## Notes: how the W/WC boundary tilts with pressure

I want the line in the pressure-temperature plane on which W and WC coexist under a CH₄–H₂ gas of fixed composition. The reaction is

$$\mathrm{W(s)+CH_4(g)\rightleftharpoons WC(s)+2\,H_2(g)}.$$

Premises: the gas is ideal and contains CH₄ and H₂ alone, W and WC are the two solids considered, both are pure, and their chemical potentials are taken as independent of pressure. The reaction enthalpy $\Delta H$ refers to the reaction as written, per mole of CH₄ consumed.

The numbers belong to a model of this system. I assume $\Delta H=$ 50 kJ/mol, constant in temperature, and one known boundary point at $T_1=$ 1000 K and $P_1=$ 100 kPa. The gas has $x_{\mathrm{CH_4}}=$ 0.001 and $x_{\mathrm{H_2}}=1-x_{\mathrm{CH_4}}$. The standard pressure is $P^\circ=$ 100 kPa. I ask for the boundary pressure at $T_2=$ 1100 K.

### First attempt (wrong)

At fixed mole fractions the slope is

$$\frac{d\ln P}{d(1/T)}=-\frac{\Delta H}{R\,\Delta\nu}.$$

I treated W as the substrate and left it out, but counted the WC film as a product:

$$\Delta\nu=\underbrace{1}_{\mathrm{WC}}+\underbrace{2}_{\mathrm{H_2}}-\underbrace{1}_{\mathrm{CH_4}}=2\qquad\text{(wrong)}.$$

This gives a slope of −3010 K and, from the known point, a boundary pressure of 131 kPa at $T_2$. Both values are wrong.

### The symptom

A boundary point must satisfy $Q=K$, where

$$Q=\frac{(p_{\mathrm{H_2}}/P^\circ)^2}{p_{\mathrm{CH_4}}/P^\circ}
=\frac{x_{\mathrm{H_2}}^2}{x_{\mathrm{CH_4}}}\,\frac{P}{P^\circ}.$$

The known point fixes $K(T_1)=$ 998. The van 't Hoff equation with constant $\Delta H$ then gives

$$K(T_2)=K(T_1)\exp\!\left[-\frac{\Delta H}{R}\left(\frac1{T_2}-\frac1{T_1}\right)\right],$$

which is 1720. At my predicted pressure, however, $Q=$ 1310. The reaction Gibbs energy there is $RT_2\ln(Q/K)=$ −2.50 kJ/mol instead of zero. The point is not on the boundary: the reaction still runs towards WC.

### The faulty line

The fault is the count $\Delta\nu=2$. This number has to be the power of $P$ in $Q$, and $P$ enters $Q$ through the partial pressures. WC has unit activity and brings no factor of $P$, so it contributes nothing to the count.

Counting both solids would have hidden the fault here, because W contributes $-1$ and WC contributes $+1$. The cancellation depends on the stoichiometry. For

$$\mathrm{2\,W(s)+CH_4(g)\rightleftharpoons W_2C(s)+2\,H_2(g)}$$

a count over all species gives 0 and would make the boundary independent of pressure, whereas the gas count is 1.

### Mended derivation

Let $\nu_i$ be positive for products and negative for reactants, and let $\Delta\nu_g$ be the sum over gases. On the boundary the reaction Gibbs energy vanishes. Divided by $T$, this condition reads

$$\frac{\Delta G^\circ(T)}{T}+R\sum_{\text{gases}}\nu_i\ln x_i+R\,\Delta\nu_g\ln\frac{P}{P^\circ}=0.$$

I move along the boundary at fixed $x_i$. The middle term is constant, and the Gibbs–Helmholtz equation gives $d(\Delta G^\circ/T)/d(1/T)=\Delta H$. Hence

$$\Delta H\,d(1/T)+R\,\Delta\nu_g\,d\ln P=0,$$

and for $\Delta\nu_g\neq0$

$$\boxed{\frac{d\ln P}{d(1/T)}=-\frac{\Delta H}{R\,\Delta\nu_g}}$$

If $\Delta\nu_g=0$, $P$ drops out of the equilibrium condition, and total pressure does not move the boundary.

For W to WC, $\Delta\nu_g=2-1=1$. With constant $\Delta H$ the boundary is

$$P(T)=P_1\exp\!\left[-\frac{\Delta H}{R}\left(\frac1T-\frac1{T_1}\right)\right].$$

The slope is −6010 K, and the boundary pressure at $T_2$ is 173 kPa. Inserting this pressure in $Q$ returns $K(T_2)$.

### Size of the error

The wrong count halves the slope. At $T_2$ it puts the boundary pressure too low by 23.9 %.

Since $Q$ is proportional to $P$, WC is the stable solid below the boundary pressure and W above it. Take a total pressure of 150 kPa:

| | Gas count, $\Delta\nu_g=1$ | Wrong count, $\Delta\nu=2$ |
|---|---|---|
| Boundary temperature at this pressure | 1072 K | 1156 K |
| Solid predicted at $T_2$ | WC | W |

The wrong line therefore shifts the boundary upwards by 83.6 K at this pressure, and at $T_2$ it names the wrong solid.

Replacing the wrong count by the gas count steepens the boundary, as the plot of $P(T)$ for both counts shows, with $\Delta H=$ 50 kJ/mol, $x_{\mathrm{CH_4}}=$ 0.001 and the known point at $T_1$ and $P_1$ held fixed. The two curves cross at the known point. At $T_2$ the total pressure of 150 kPa lies below the gas-count curve, where WC is stable, but above the wrong one, which would make W stable.

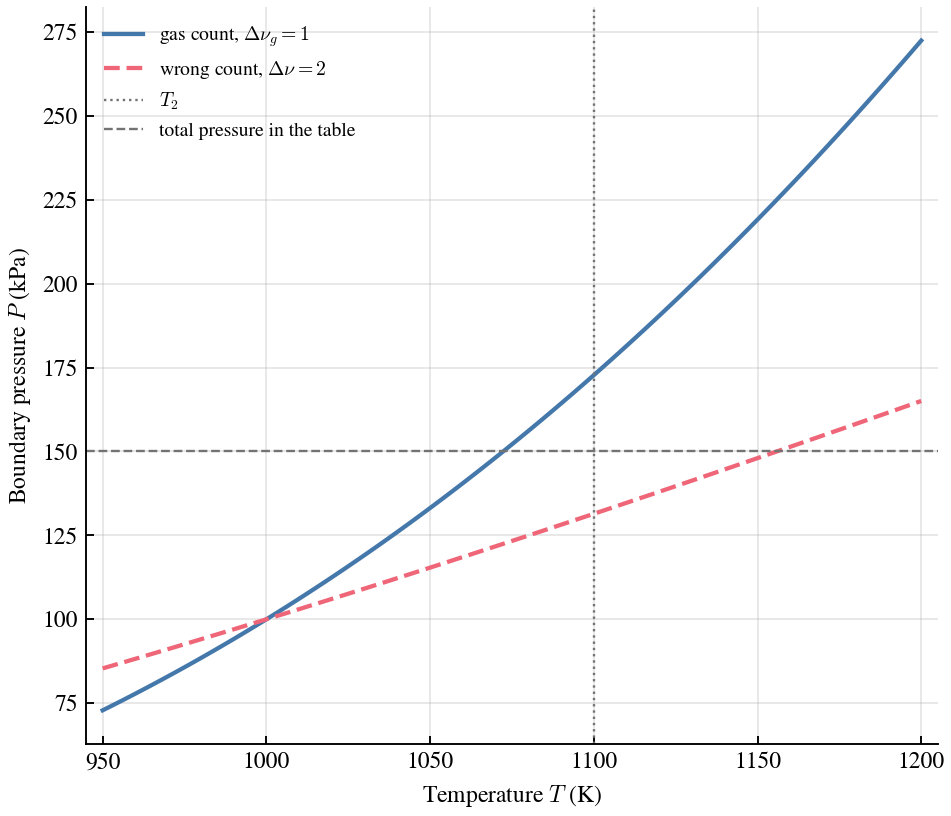

